# Area, time and the multiplication of integers

**Model and conventions.** A chip is a rectangle of square cells whose side is the minimum wire pitch $\lambda$. It has $h$ rows and $w$ columns with $1\le h\le w$, so its area is $A=wh\lambda^2$. Time runs in steps of length $\tau$, and one multiplication takes $N\ge 1$ steps from the first reading to the last output, so $T=N\tau$.

- At most $b$ bits cross a side shared by two cells in one step, counting all wiring layers and both directions. A cell emits at most $b$ output bits per step.
- Each input bit is read once, and each output bit is emitted once. The cells where this happens do not depend on the data.
- The chip starts in a fixed state. For any split of the cells into two parts, the order and directions of the bits crossing the split are fixed in advance. Each such bit is a function of the inputs read in the part that sends it and of the bits that crossed earlier. The outputs of a part are likewise functions of its own inputs and the crossing bits.

The operands are $x=\sum_{i=0}^{n-1}x_i2^i$ and $y=\sum_{i=0}^{n-1}y_i2^i$, and the full product is $xy=\sum_{j=0}^{2n-1}p_j2^j$. Put $m=\lceil n/2\rceil$, and call $p_{m-1},\dots,p_{2m-2}$ the $m$ *window bits*.

## Problem 1: A balanced cut

Show that the cells can be split into parts $P$ and $Q$ such that at most $h+1$ cell sides separate them and the number $l$ of window bits emitted in $P$ obeys $|l-m/2|\le bN/2$.

**Solution.** Add cells to $P$ one at a time, column by column, and from bottom to top within each column. Suppose $k$ cells of the current column are in $P$, with $0\le k<h$. The filled cells have at most $k$ sides towards the next column. The unfilled cells have at most $h-k$ sides towards the previous column. At most one further side separates filled from unfilled cells within the column. The total is at most $k+(h-k)+1=h+1$.

During this process $l$ rises from 0 to $m$. One cell emits at most $bN$ bits in $N$ steps, so each rise is at most $bN$. Consider the step at which $l$ passes from a value $\le m/2$ to a value $>m/2$. These two values differ by at most $bN$ and enclose $m/2$, so one of them lies within $bN/2$ of it. Stop there.

## Problem 2: Shifts force transfers

For the split of Problem 1, show that some $y=2^s$ makes at least $K$ of the bits $x_0,\dots,x_{m-1}$ appear as window bits on the side opposite to where they were read, with
$$K\ge\frac{m-bN}{4}.$$

**Solution.** With $y=2^s$ the product is $x$ shifted by $s$ places, so $p_{i+s}=x_i$. For $0\le i\le m-1$ and $m-1\le j\le 2m-2$, the shift $s=j-i$ lies between 0 and $2m-2\le n-1$. Each of the $m^2$ pairs $(i,j)$ therefore occurs for exactly one of $2m-1$ permitted shifts.

Let $a$ of the bits $x_0,\dots,x_{m-1}$ be read in $P$. The number of pairs with reading and emission on opposite sides is
$$D=a(m-l)+(m-a)l\ \ge\ m\min(l,m-l)=m\left(\frac m2-\left|l-\frac m2\right|\right)\ge\frac{m(m-bN)}2 .$$

Some shift has at least the average number of these pairs, $D/(2m-1)$. If $m\ge bN$, this is at least $D/(2m)\ge(m-bN)/4$. If $m<bN$, the claimed lower bound is negative and holds because $K\ge0$.

## Problem 3: Transfers need crossing bits

Let $C$ be the number of bits that cross the split during the multiplication. Show that $C\ge K$.

**Solution.** Fix $y=2^s$ from Problem 2, and set to zero every bit of $x$ that is not among the $K$ transferred bits. Let $u$ denote the transferred bits read in $P$ and emitted in $Q$, and $v$ those read in $Q$ and emitted in $P$. Call the ordered list of crossing bits the transcript.

Suppose $(u,v)$ and $(u',v')$ give the same transcript. Then $(u,v')$ gives it too, by induction along the list:

- A bit sent by $P$ depends on $u$ and earlier crossing bits, so it agrees with the run $(u,v)$.
- A bit sent by $Q$ depends on $v'$ and earlier crossing bits, so it agrees with the run $(u',v')$.

Part $Q$ therefore emits the same outputs for $(u,v')$ as for $(u',v')$, which gives $u=u'$. Part $P$ emits the same outputs for $(u,v')$ as for $(u,v)$, which gives $v'=v$.

Thus the $2^K$ settings of the transferred bits have different transcripts. There are at most $2^C$ transcripts, so $2^K\le2^C$ and $K\le C$.

## Problem 4: The area-time-squared bound

Deduce that
$$AT^2\ge c\,n^2,\qquad c=\left(\frac{\lambda\tau}{18\,b}\right)^2 .$$

**Solution.** By Problem 1, at most $h+1$ sides carry the crossing bits, so $C\le bN(h+1)$. Problems 2 and 3 give
$$bN(h+1)\ge\frac{m-bN}{4}\quad\Longrightarrow\quad bN(4h+5)\ge m .$$

Since $h\ge1$, we have $4h+5\le9h$. Since $h\le w$, we have $h\le\sqrt A/\lambda$. With $m\ge n/2$ and $N=T/\tau$,
$$\frac{9\,b\,T\sqrt A}{\lambda\tau}\ge\frac n2\quad\Longrightarrow\quad T\sqrt A\ge\frac{\lambda\tau}{18\,b}\,n .$$

Squaring gives the result. The constant $c$ contains the wire pitch, the step length and the number of bits per cell side and step, but not $n$.

## Problem 5: Area and time of a carry-save array

An unsigned carry-save array has $n$ rows of $n$ square adder cells of side $d$, followed by one row of $n$ such cells forming a ripple-carry adder. Each cell area includes its AND gate, operand latches and wiring, and each adder takes one step. The operands are read at the start and held, and the array obeys the model above. Find $AT^2$.

**Solution.** Number rows and columns from 0. Cell $(k,i)$ of the carry-save part adds three bits of weight $2^{k+i}$: the product $x_iy_k$, the sum from $(k-1,i+1)$ and the carry from $(k-1,i)$. Missing inputs are zero. A full adder preserves the weighted total of its bits. After row $k$, the emitted product bits and the outstanding sums and carries therefore add up to $x\sum_{r=0}^{k}y_r2^r$. Cell $(k,0)$ emits $p_k$.

After row $n-1$ the total is $xy$. The last row adds the outstanding sums and carries and emits $p_n,\dots,p_{2n-1}$. Because $xy\le(2^n-1)^2<2^{2n}$, no carry leaves its end.

The carry-save rows take $n$ steps, and the ripple carry takes $n$ more. Hence
$$A=n(n+1)d^2,\qquad T=2n\tau,\qquad AT^2=4n^3(n+1)d^2\tau^2 .$$

## Problem 6: The 32-bit array against the bound

Apply the results to $n=$ 32. The model technology has an assumed wire pitch $\lambda$ of 100 nm, an assumed $b$ of 4 bits per cell side and step, an assumed step $\tau$ of 20 ps and an assumed adder side $d$ of 2000 nm. Find the ratio of the array's $AT^2$ to the lower bound, and the least time that the bound permits at the array's area.

**Solution.** The array has area 4224 µm² and time 1.28 ns. The two sides of the inequality are:

| Quantity | Value in µm² ns² |
|---|---|
| $AT^2$ of the array | 6920 |
| lower bound $c\,n^2$ | 7.90 × 10⁻⁷ |

Dividing the result of Problem 5 by $cn^2$ gives
$$\rho(n)=\frac{AT^2}{c\,n^2}=\left(\frac{36\,b\,d}{\lambda}\right)^2n(n+1),$$
which is 8.76 × 10⁹ for this array. The inequality is satisfied.

At the array's area, the bound requires
$$T\ge\frac{n\sqrt c}{\sqrt A},$$
which is 0.0137 ps. This is shorter than one step, whereas the model already requires $N\ge1$. At this word length and area, the bound therefore adds no restriction on the time.

The dependence on word length follows from $\rho(n)$. Doubling $n$ at fixed technology and adder size gives
$$\frac{\rho(2n)}{\rho(n)}=\frac{2(2n+1)}{n+1},$$
which is 3.94 for $n=$ 32 and tends to 4 for large $n$. The array's $AT^2$ grows as $n^4$, while the lower bound grows as $n^2$. **The 32-bit model array obeys $AT^2\ge c\,n^2$, with a ratio of 8.76 × 10⁹ between the two sides.**

The array's $AT^2$ lies far above the lower bound $c\,n^2$ at every word length plotted, and their ratio increases with $n$. Both are drawn against $n$ on logarithmic axes, with $\lambda=$ 100 nm, $b=$ 4, $\tau=$ 20 ps and $d=$ 2000 nm held fixed. The vertical line marks the 32-bit array.

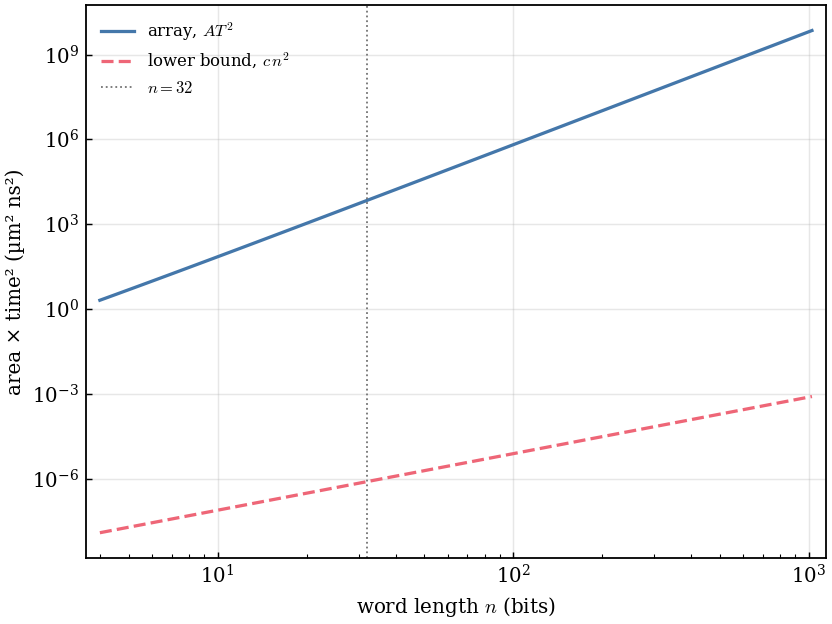

